# Occupation dependence of one-body matrix elements in a shell $l^N$

**Problem.** A one-body operator has spin rank $\kappa$ and orbital rank $k$. Find how its matrix elements between states of definite seniority depend on the number $N$ of equivalent electrons. Apply the result to the crystal-field tensors $U^{(2)}$ and $U^{(4)}$ of a $3d^N$ ion on a model cation site in MgO.

## 1. Premises and conventions

The electrons have spin $s=1/2$ and occupy one shell of orbital angular momentum $l$. With $\Omega=2l+1$, the shell has $2\Omega$ spin-orbitals $\xi=(\mu,m)$, where $\mu$ and $m$ are the spin and orbital projections. The creation and annihilation operators obey

$$\{a_\xi,a^\dagger_{\xi'}\}=\delta_{\xi\xi'},\qquad \{a_\xi,a_{\xi'}\}=\{a^\dagger_\xi,a^\dagger_{\xi'}\}=0 .$$

Each spin-orbital is given a partner and a phase,

$$\bar\xi=(-\mu,-m),\qquad \eta_\xi=(-1)^{s-\mu+l-m},\qquad \eta_{\bar\xi}=-\eta_\xi . \tag{1}$$

The last relation holds because $\eta_\xi\eta_{\bar\xi}=(-1)^{2s+2l}=-1$.

A one-body operator is

$$F=\sum_{\xi\xi'}f_{\xi\xi'}\,a^\dagger_\xi a_{\xi'} , \tag{2}$$

and the matrix $f$ is taken to be the same for every $N$. We use Condon–Shortley phases and write the Wigner–Eckart theorem as

$$\langle LM_L\vert T^{(k)}_q\vert L'M_L'\rangle=(-1)^{L-M_L}\begin{pmatrix}L&k&L'\\-M_L&q&M_L'\end{pmatrix}\langle L\Vert T^{(k)}\Vert L'\rangle . \tag{3}$$

The unit double tensor $W^{(\kappa k)}_{\pi q}$, with $\kappa=0,1$ and $k=0,\dots,2l$, is the operator (2) with

$$f_{\xi\xi'}=\eta_\xi\begin{pmatrix}s&\kappa&s\\-\mu&\pi&\mu'\end{pmatrix}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}. \tag{4}$$

By the orthogonality of the $3j$ symbols these $(2\Omega)^2$ matrices are mutually orthogonal, so every one-body operator of the shell is a combination of them. The matrix with $\kappa=k=0$ is the unit matrix divided by $\sqrt{2\Omega}$. The others are orthogonal to it and therefore traceless.

The spin-independent unit tensors are $U^{(k)}_q=\sqrt2\,W^{(0k)}_{0q}$. Each is a sum over electrons of operators $u^{(k)}_q$ with $\langle l\Vert u^{(k)}\Vert l\rangle=1$.

## 2. The pair operators form a quasispin

With $\hat N$ the number operator, define

$$Q_+=\tfrac12\sum_\xi\eta_\xi\,a^\dagger_\xi a^\dagger_{\bar\xi},\qquad Q_-=Q_+^\dagger=\tfrac12\sum_\xi\eta_\xi\,a_{\bar\xi}a_\xi,\qquad Q_0=\tfrac12(\hat N-\Omega). \tag{5}$$

The terms $\xi$ and $\bar\xi$ in $Q_+$ are equal, since the phase and the order of the operators each supply a minus sign. Hence $Q_+$ is a sum of $\Omega$ operators $b^\dagger=\eta_\xi a^\dagger_\xi a^\dagger_{\bar\xi}$, one for each pair of partners. In terms of the occupation numbers $n_\xi=a^\dagger_\xi a_\xi$,

$$[b^\dagger,b]=n_\xi n_{\bar\xi}-(1-n_\xi)(1-n_{\bar\xi})=n_\xi+n_{\bar\xi}-1 .$$

Operators of different pairs commute, because each contains two fermion operators. Summing over the pairs, and noting that $Q_\pm$ changes $N$ by $\pm2$, we obtain

$$[Q_+,Q_-]=2Q_0,\qquad [Q_0,Q_\pm]=\pm Q_\pm . \tag{6}$$

These are the commutation relations of an angular momentum, the quasispin $\mathbf Q$.

The number $\eta_\xi/\sqrt{2\Omega}$ is the product of the Clebsch–Gordan coefficients that couple two spins to zero and two orbital momenta to zero. Thus $Q_+$ creates a $^1S$ pair, and $\mathbf Q$ commutes with the total spin $\mathbf S$ and the total orbital momentum $\mathbf L$.

## 3. States of definite seniority

By (6), the states of the shell fall into multiplets with quasispin $Q$ and projection $M=-Q,\dots,Q$. The lowest member of a multiplet is annihilated by $Q_-$, and its electron number is called the seniority $v$. Setting $M=-Q$ at $N=v$ in (5) gives

$$Q=\tfrac12(\Omega-v),\qquad M=\tfrac12(N-\Omega). \tag{7}$$

It follows that $0\le v\le\Omega$ and that the multiplet contains $N=v,v+2,\dots,2\Omega-v$.

Choose orthonormal lowest members $\vert v,v,\alpha\rangle$, where $\alpha$ stands for $S,L,M_S,M_L$ and any further label needed. By the ladder formula for angular momenta, the $j$-th application of $Q_+$ multiplies the squared norm by $j(2Q-j+1)=j(\Omega-v-j+1)$. The normalised state with $p=(N-v)/2$ added pairs is therefore

$$\vert N,v,\alpha\rangle=\frac{Q_+^{\,p}}{C_p}\,\vert v,v,\alpha\rangle,\qquad C_p^2=\frac{p!\,(\Omega-v)!}{(\Omega-v-p)!}. \tag{8}$$

We take $C_p>0$. This convention fixes the relative phases of states with different $N$, and the signs below refer to it.

## 4. Commutators of a one-body operator with the quasispin

**Raising.** Since $F$ conserves $N$, it commutes with $Q_0$. The identity $[XY,Z]=X\{Y,Z\}-\{X,Z\}Y$ gives

$$[F,a^\dagger_{\xi'}]=\sum_\xi f_{\xi\xi'}a^\dagger_\xi,\qquad [Q_-,a^\dagger_\xi]=\eta_\xi a_{\bar\xi}. \tag{9}$$

Apply the first relation to each of the two creation operators in $Q_+$. The two contributions are equal after the summation index is replaced by its partner and the operators are interchanged. They cancel the factor $1/2$, leaving

$$[F,Q_+]=\sum_{\xi\xi'}f_{\xi\xi'}\,\eta_{\xi'}\,a^\dagger_\xi a^\dagger_{\bar\xi'}\equiv B[f]. \tag{10}$$

**The partner matrix.** Define

$$\tilde f_{\xi\xi'}=\eta_\xi\eta_{\xi'}\,f_{\bar\xi'\bar\xi}, \tag{11}$$

and let $\tilde F$ be the operator (2) built from $\tilde f$. Insert $\tilde f$ in (10) and rename $\zeta=\bar\xi'$, $\zeta'=\bar\xi$:

$$B[\tilde f]=\sum_{\zeta\zeta'}f_{\zeta\zeta'}\,\eta_{\bar\zeta'}\,a^\dagger_{\bar\zeta'}a^\dagger_\zeta=B[f]. \tag{12}$$

In the last step the sign from (1) cancels the sign from anticommutation.

**Lowering.** The second relation of (9), applied to both creation operators in (10), gives

$$[Q_-,B[f]]=\sum_{\xi\xi'}f_{\xi\xi'}\left(\eta_\xi\eta_{\xi'}\,a_{\bar\xi}a^\dagger_{\bar\xi'}-a^\dagger_\xi a_{\xi'}\right).$$

Write $a_{\bar\xi}a^\dagger_{\bar\xi'}=\delta_{\xi\xi'}-a^\dagger_{\bar\xi'}a_{\bar\xi}$ and rename the indices as before. The result is

$$[Q_-,B[f]]=\operatorname{tr}f-\tilde F-F . \tag{13}$$

**Parity of a double tensor.** For the matrix (4),

$$f_{\bar\xi'\bar\xi}=\eta_{\bar\xi'}\begin{pmatrix}s&\kappa&s\\\mu'&\pi&-\mu\end{pmatrix}\begin{pmatrix}l&k&l\\m'&q&-m\end{pmatrix}.$$

Interchanging the first and third columns of both symbols restores the symbols of (4) and gives the factor $(-1)^{2s+\kappa}(-1)^{2l+k}=-(-1)^{\kappa+k}$. The extra minus sign cancels the one in $\eta_{\bar\xi'}=-\eta_{\xi'}$, so

$$\tilde f=(-1)^{\kappa+k}f . \tag{14}$$

We call a tensor even or odd according to this sign. The phases in (11) are real, so the operation (11) commutes with Hermitian conjugation, and $F^\dagger$ has the same parity as $F$.

## 5. Odd tensors are quasispin scalars

If $\kappa+k$ is odd, (12) and (14) give $B[f]=-B[f]$, so $[F,Q_+]=0$. The same argument applies to $F^\dagger$, and the adjoint of $[F^\dagger,Q_+]=0$ is $[Q_-,F]=0$. Thus $F$ commutes with all three components of $\mathbf Q$.

It then commutes with $\mathbf Q^2$, whose eigenvalue $Q(Q+1)$ determines $v$, and so it has no elements between different seniorities. For equal seniorities, use (8) and move $F$ through the pair operators:

$$\langle N,v,\alpha\vert F\vert N,v,\alpha'\rangle=C_p^{-2}\,\langle v,v,\alpha\vert Q_-^{\,p}Q_+^{\,p}F\vert v,v,\alpha'\rangle .$$

Acting to the left, $Q_-^{\,p}Q_+^{\,p}$ gives $C_p^2$. Therefore

$$\boxed{\langle N,v,\alpha\vert F\vert N,v',\alpha'\rangle=\delta_{vv'}\,\langle v,v,\alpha\vert F\vert v,v,\alpha'\rangle\qquad(\kappa+k\ \text{odd}).} \tag{15}$$

## 6. Even tensors are quasispin vectors

If $\kappa+k$ is even, then $\tilde F=F$. Define

$$T_0=F-\tfrac12\operatorname{tr}f,\qquad T_{\pm1}=\frac{1}{\sqrt2}\,[Q_\pm,T_0]. \tag{16}$$

By (10) and its adjoint, $T_{+1}=-B[f]/\sqrt2$ and $T_{-1}=B[f^\dagger]^\dagger/\sqrt2$. The remaining commutators follow in four steps.

1. $T_r$ changes $N$ by $2r$, so $[Q_0,T_r]=rT_r$ for $r=0,\pm1$.
2. $T_{+1}$ and $Q_+$ both consist of products of two creation operators, so they commute. Likewise $[Q_-,T_{-1}]=0$.
3. Equation (13) gives $[Q_-,T_{+1}]=(2F-\operatorname{tr}f)/\sqrt2=\sqrt2\,T_0$.
4. The Jacobi identity and (6) give $[Q_+,T_{-1}]=[Q_-,T_{+1}]+\sqrt2\,[Q_0,T_0]=\sqrt2\,T_0$.

Together with (16), these are the defining relations of a spherical tensor of rank 1:

$$[Q_0,T_r]=rT_r,\qquad [Q_\pm,T_r]=\sqrt{2-r(r\pm1)}\;T_{r\pm1}.$$

For $\kappa=k=0$ the operator is $\hat N/\sqrt{2\Omega}$, which is diagonal with the value $N/\sqrt{2\Omega}$. For every other even tensor the trace vanishes, so $F=T_0$ is itself the zero component of a quasispin vector.

## 7. Occupation dependence of the even tensors

Let $\kappa+k$ be even and $(\kappa,k)\ne(0,0)$. The states (8) have the standard ladder phases, so the Wigner–Eckart theorem applies in quasispin space:

$$\langle Q,M,\alpha\vert F\vert Q',M,\alpha'\rangle=\langle Q'M;1\,0\vert QM\rangle\;t(Q\alpha,Q'\alpha'). \tag{17}$$

The factor $t$ is independent of $M$, and hence of $N$. The triangle rule allows $Q'-Q=0,\pm1$, which by (7) means $v'-v=0,\pm2$. We eliminate $t$ by comparing with the element at $N=v$, where $M=-Q$.

**Equal seniorities.** For $Q>0$ the Clebsch–Gordan coefficient is

$$\langle QM;1\,0\vert QM\rangle=\frac{M}{\sqrt{Q(Q+1)}} .$$

Its ratio to the value at $M=-Q$ is $-M/Q$. Substituting (7) gives, for $v<\Omega$,

$$\boxed{\begin{aligned}\langle N,v,\alpha\vert F\vert N,v,\alpha'\rangle&=\rho_0(N,v)\,\langle v,v,\alpha\vert F\vert v,v,\alpha'\rangle,\\ \rho_0(N,v)&=\frac{\Omega-N}{\Omega-v}.\end{aligned}} \tag{18}$$

For $v=\Omega$ the quasispin is zero, and the element vanishes by the triangle rule.

**Seniorities $v$ and $v-2$.** Here $Q'=Q+1$, and

$$\langle Q+1,M;1\,0\vert QM\rangle=-\sqrt{\frac{(Q+1+M)(Q+1-M)}{(Q+1)(2Q+3)}} .$$

By (7), $Q+1+M=(N-v+2)/2$ and $Q+1-M=(2\Omega+2-N-v)/2$. At $N=v$ their product is $\Omega-v+1$. The denominator and the sign cancel in the ratio, so for $2\le v\le\Omega$,

$$\boxed{\begin{aligned}\langle N,v,\alpha\vert F\vert N,v-2,\alpha'\rangle&=\rho_2(N,v)\,\langle v,v,\alpha\vert F\vert v,v-2,\alpha'\rangle,\\ \rho_2(N,v)&=\sqrt{\frac{(N-v+2)(2\Omega+2-N-v)}{4(\Omega-v+1)}}.\end{aligned}} \tag{19}$$

Applying (19) to $F^\dagger$ and taking the complex conjugate shows that the element with bra and ket interchanged carries the same factor.

**Consequences.** Neither factor depends on the spin or orbital projections, so both apply to reduced elements as well. In the half-filled shell, $N=\Omega$, all elements of these tensors between equal seniorities vanish. The replacement $N\to2\Omega-N$ reverses the sign of $\rho_0$. It interchanges the two brackets in the numerator of $\rho_2$ and leaves that factor unchanged.

Equations (15), (18) and (19) hold for a single shell, for a one-body matrix $f$ independent of $N$, and for the states of definite seniority defined by (8).

## 8. Numerical illustration: $3d^N$ ions on a model site in MgO

**The model.** Take $l=2$, so that $\Omega=5$, and an octahedral cation site of the rock-salt lattice. The cubic splitting is assumed to be $\Delta$ = 1.5 eV for every $N$. A compressive stress $P$ = 0.5 GPa acts along [001]. Hooke's law for a cubic crystal gives the tetragonal strain

$$\epsilon=\epsilon_{xx}-\epsilon_{zz}=\frac{P}{C_{11}-C_{12}} .$$

The compiled values for MgO (Råsander 2015), $C_{11}$ = 306 GPa and $C_{12}$ = 95 GPa, give $\epsilon$ = 0.00237. In the model the strain leaves $\Delta$ unchanged and adds a rank-2 field of strength $\tau=g\epsilon$. With an assumed coupling $g$ = 1 eV for every $N$, this strength is $\tau$ = 2.37 meV. The crystal field is

$$V=\frac{3\sqrt{70}}{10}\,\Delta\left[U^{(4)}_0+\sqrt{\tfrac5{14}}\left(U^{(4)}_4+U^{(4)}_{-4}\right)\right]+\sqrt{70}\,\tau\,U^{(2)}_0 . \tag{20}$$

Both parts have $\kappa=0$ and even nonzero $k$, so (18) and (19) apply.

**One electron ($v=1$).** By (3), the diagonal elements of $u^{(2)}_0$ are $(m^2-2)/\sqrt{70}$. Those of $u^{(4)}_0$ are $(1,-4,6,-4,1)/(3\sqrt{70})$ for $m=2,\dots,-2$, and $\langle\pm2\vert u^{(4)}_{\pm4}\vert\mp2\rangle=1/3$. The axial part of (20) is thus $\tau(m^2-2)$.

The cubic part has the eigenvalue $3\Delta/5$ for the two $e$ orbitals, $\vert0\rangle$ and $(\vert2\rangle+\vert{-2}\rangle)/\sqrt2$, and $-2\Delta/5$ for the three $t_2$ orbitals. In the $^2D$ term of seniority 1, all these elements are multiplied by $\rho_0(N,1)=(5-N)/4$:

| $N$ | 1 | 3 | 5 | 7 | 9 |
|---|---|---|---|---|---|
| $\langle{}^2D\Vert U^{(k)}\Vert{}^2D\rangle$, $k=2,4$ | 1.00 | 0.50 | 0 | -0.50 | -1.00 |
| Cubic element of $^2E$ minus that of $^2T_2$ (eV) | 1.50 | 0.75 | 0 | -0.75 | -1.50 |

**The $^3F$ term ($v=2$).** A two-electron triplet is annihilated by $Q_-$, because $Q_-$ conserves spin and the empty shell is a singlet. The $^3F$ state with $M_S=1$, $M_L=3$ is the determinant of the spin-up orbitals $m=2$ and $m=1$. Adding their one-electron elements gives $1/\sqrt{70}$ for $U^{(2)}_0$ and $-1/\sqrt{70}$ for $U^{(4)}_0$. The corresponding $3j$ symbols in (3) are $\sqrt{5/84}$ and $1/\sqrt{154}$, so at $N=2$

$$\langle{}^3F\Vert U^{(2)}\Vert{}^3F\rangle=\frac{\sqrt6}{5},\qquad \langle{}^3F\Vert U^{(4)}\Vert{}^3F\rangle=-\sqrt{\frac{11}{5}} .$$

The determinant with both $e$ orbitals occupied by spin-up electrons is the cubic state $^3A_2$. Its components have $M_L=\pm2$, so of the two triplets $^3P$ and $^3F$ it belongs to $^3F$. Its cubic energy is $6\Delta/5$. These three elements scale with $\rho_0(N,2)=(5-N)/3$.

**Coupling of $v=0$ to $v=2$.** The two-electron $^1S$ state is $Q_+\vert\text{vac}\rangle/\sqrt5$, where $\vert\text{vac}\rangle$ is the empty shell. By (10), $F$ turns it into $B[f]\vert\text{vac}\rangle/\sqrt5$. For an even traceless $f$, (13) shows that $Q_-$ annihilates this vector, so it has seniority 2.

For even $f$ the coefficients of the two creation operators in (10) form an antisymmetric matrix, which makes the squared norm of $B[f]\vert\text{vac}\rangle$ equal to $2\operatorname{tr}f^\dagger f$. Choosing the phase of the normalised final state to make the element positive, we find

$$\langle v=2\vert F\vert v=0\rangle=\sqrt{\tfrac25\operatorname{tr}f^\dagger f}\qquad(N=2). \tag{21}$$

For $U^{(k)}_q$ the final state is a singlet with $L=k$, and $\operatorname{tr}f^\dagger f=2/(2k+1)$, spin included. The angular factor in (3) is $1/\sqrt{2k+1}$, so the reduced element is $2/\sqrt5$ for both $^1D$ and $^1G$.

The cubic part of (20) has $\operatorname{tr}f^\dagger f=12\Delta^2/5$ and couples $^1S$ to $^1G$ with the element $2\sqrt6\,\Delta/5$. The axial part has $\operatorname{tr}f^\dagger f=28\tau^2$ and couples $^1S$ to $^1D$ with the element $\sqrt{56/5}\,\tau$. These couplings scale with $\rho_2(N,2)=\sqrt{N(10-N)}/4$.

In the following table $^1S$ has seniority 0 and the other terms have seniority 2. In both tables the entries in energy units are matrix elements of the model field (20).

| $N$ | 2 | 4 | 6 | 8 |
|---|---|---|---|---|
| $\rho_0(N,2)$ | 1.000 | 0.333 | -0.333 | -1.000 |
| $\langle{}^3F\Vert U^{(2)}\Vert{}^3F\rangle$ | 0.490 | 0.163 | -0.163 | -0.490 |
| $\langle{}^3F\Vert U^{(4)}\Vert{}^3F\rangle$ | -1.483 | -0.494 | 0.494 | 1.483 |
| Cubic element of $^3A_2$ (eV) | 1.80 | 0.60 | -0.60 | -1.80 |
| $\rho_2(N,2)$ | 1.000 | 1.225 | 1.225 | 1.000 |
| $\langle{}^1D\Vert U^{(2)}\Vert{}^1S\rangle=\langle{}^1G\Vert U^{(4)}\Vert{}^1S\rangle$ | 0.894 | 1.095 | 1.095 | 0.894 |
| Cubic coupling of $^1S$ to $^1G$ (eV) | 1.47 | 1.80 | 1.80 | 1.47 |
| Axial coupling of $^1S$ to $^1D$ (meV) | 7.93 | 9.71 | 9.71 | 7.93 |

**Check by counting electrons.** In the basis of real $d$ orbitals, each term of $Q_+$ puts two electrons of opposite spin into one orbital. In the $^3A_2$ state both $e$ orbitals are blocked, so every added pair enters a $t_2$ orbital. The cubic energy is then

$$\frac{6\Delta}{5}-\frac{2\Delta}{5}(N-2)=\frac{6\Delta}{5}\cdot\frac{5-N}{3},$$

in agreement with (18).

From $3d^2$ to $3d^4$ the model's diagonal $^3A_2$ element thus falls from 1.80 eV to 0.60 eV, while its seniority-changing cubic coupling rises from 1.47 eV to 1.80 eV. In $3d^8$ and $3d^6$, respectively, the diagonal elements recur with opposite sign and the couplings recur unchanged.

The diagonal $^3A_2$ element falls along a straight line through zero at the half-filled shell, where the cubic coupling of $^1S$ to $^1G$ reaches the top of a symmetric arc. The figure shows both against $N$ for $\Omega=5$ and $\Delta$ = 1.5 eV, with $\rho_0(N,2)$ and $\rho_2(N,2)$ drawn as continuous functions. These states exist only for even $N$, marked by the points, so the half-filled shell itself is not among their configurations.

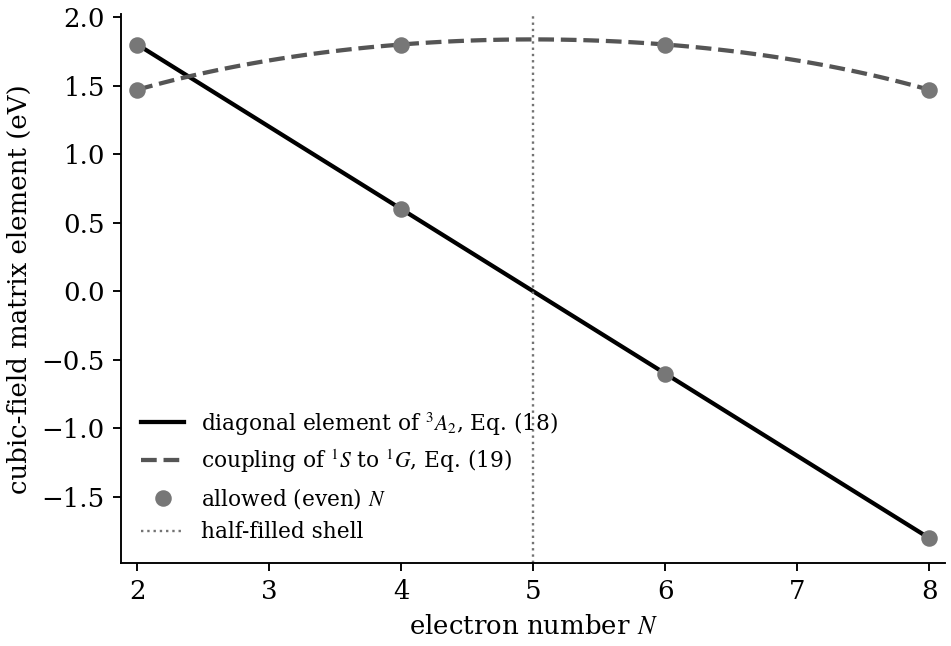

